Bethe free energy on an Ising ring: what the tree assumption does

I want to know what breaks when the graph under a Bethe free energy has a loop. Conventions: spins s_i = ±1, weight w(s) = exp(Σ_edges K_ij s_i s_j + Σ_i h_i s_i), finite K_ij and h_i, free energies in units of k_BT, so F = −ln Z. Site i has z_i ≥ 1 neighbours. The beliefs b_ij and b_i are positive, normalised and consistent: Σ_{s_j} b_ij = b_i.

The functional is

F_B = Σ_edges F_ij − Σ_i (z_i − 1) F_i,
F_ij = Σ b_ij (ln b_ij − K_ij s_i s_j − h_i s_i − h_j s_j),
F_i = Σ b_i (ln b_i − h_i s_i).

1. Stationarity does not need a tree

I impose consistency with multipliers. A function of one spin is a constant plus a linear term, so stationarity in b_ij gives

b_ij ∝ exp(K_ij s_i s_j + η_(i→j) s_i + η_(j→i) s_j),

where η_(i→j) − h_i is the linear part of the multiplier. Stationarity in b_i then gives b_i ∝ exp(H_i s_i) for z_i > 1, and in every case

(z_i − 1)(H_i − h_i) = Σ_j (η_(i→j) − h_i).

Summing b_ij over s_j gives H_i = η_(i→j) + u_(j→i), with u_(j→i) = artanh(tanh K_ij tanh η_(j→i)). I put this into the previous line and find H_i = h_i + Σ_k u_(k→i). Hence η_(i→j) = h_i + Σ_(k≠j) u_(k→i), and

u_(i→j) = artanh[tanh K_ij tanh(h_i + Σ_(k≠j) u_(k→i))].

These steps run backwards too, so interior stationary points and fixed points correspond on any finite graph.

2. Where the tree enters

At a fixed point I form Q(s) = Π b_ij / Π b_i^(z_i − 1). The coefficient of s_i in ln Q is Σ_j (H_i − u_(j→i)) − (z_i − 1)H_i = h_i. So Q(s) = w(s)/Z_B with a constant Z_B. Averaging the terms of ln Q − ln w with the consistent beliefs gives F_B = −ln Z_B. Summing Q over all spins leaves

Z/Z_B = Σ_s Q(s).

On a tree I sum over a leaf j attached to i: b_ij becomes b_i, which cancels one power of b_i in the denominator. Repeating this down to a single site gives Σ_s Q = 1, so F = F_B. This is the step that uses the assumption. A ring has no leaf to start from.

3. The correction on a ring

For N ≥ 3 spins on a ring, every z_i = 2. I define P_i(s,s′) = b_(i,i+1)(s,s′)/b_i(s). Then Σ_s Q = Tr(P_1 P_2 … P_N). Each P_i has rows summing to 1, and so does the product. One eigenvalue of this 2×2 product is therefore 1, and the other is its determinant:

F − F_B = −ln(1 + Π_i ρ_i),
ρ_i = det P_i = (⟨s_i s_(i+1)⟩_B − m_i m_(i+1))/(1 − m_i²).

Here ⟨…⟩_B is an average over b_(i,i+1), and m_i is the mean of s_i under b_i. The first term of the expansion is −Π_i ρ_i: one factor per edge, once around the loop.

Now take uniform K and h = 0, and write t = tanh K. Following a message once around gives tanh u = t^N tanh u, so u = 0. Then ρ_i = t, F_B = −N ln(2 cosh K), and

F − F_B = −ln(1 + t^N) = −t^N + t^(2N)/2 − …

For K > 0 the true F lies below F_B. For K < 0 and odd N, t^N is negative and F lies above it, so F_B at the fixed point is not a one-sided bound.

The neighbour correlation has a different leading power. From N⟨s_i s_(i+1)⟩ = ∂ln Z/∂K I get

⟨s_i s_(i+1)⟩ − t = t^(N−1)(1 − t²)/(1 + t^N).

The error is of order t^N in the total free energy, t^N/N per spin, and t^(N−1) in the correlation.

4. Size

I use a model ring with an assumed coupling K = 0.5, which gives t = 0.462.

N | t^N | F_B − F | correlation error
4 | 0.0456 | 0.0446 | 0.0742
10 | 4.44 × 10⁻⁴ | 4.44 × 10⁻⁴ | 7.56 × 10⁻⁴
20 | 1.97 × 10⁻⁷ | 1.97 × 10⁻⁷ | 3.36 × 10⁻⁷

At N = 10 the free-energy error is 0.00546 % of |F_B|.

Section 3's ring correction, F_B − F = ln(1 + t^N), is plotted against K at h = 0 for N = 4, 10 and 20. The longer the ring, the stronger the coupling at which the error becomes visible on this scale. With increasing K all three curves rise towards ln 2, the value for t → 1.

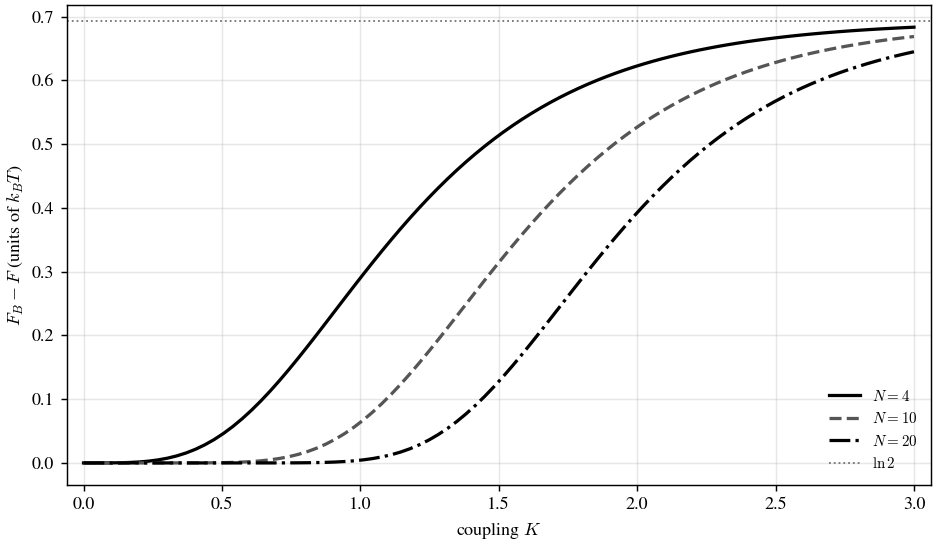

Next I add an assumed uniform field h = 0.3. The uniform fixed point has u = 0.227, m = 0.638 and ρ = 0.373. At N = 10 this gives F_B − F = 5.19 × 10⁻⁵, smaller than the zero-field value in the table. The field has lowered the factor that each edge contributes, and the loop raises that factor to the power N.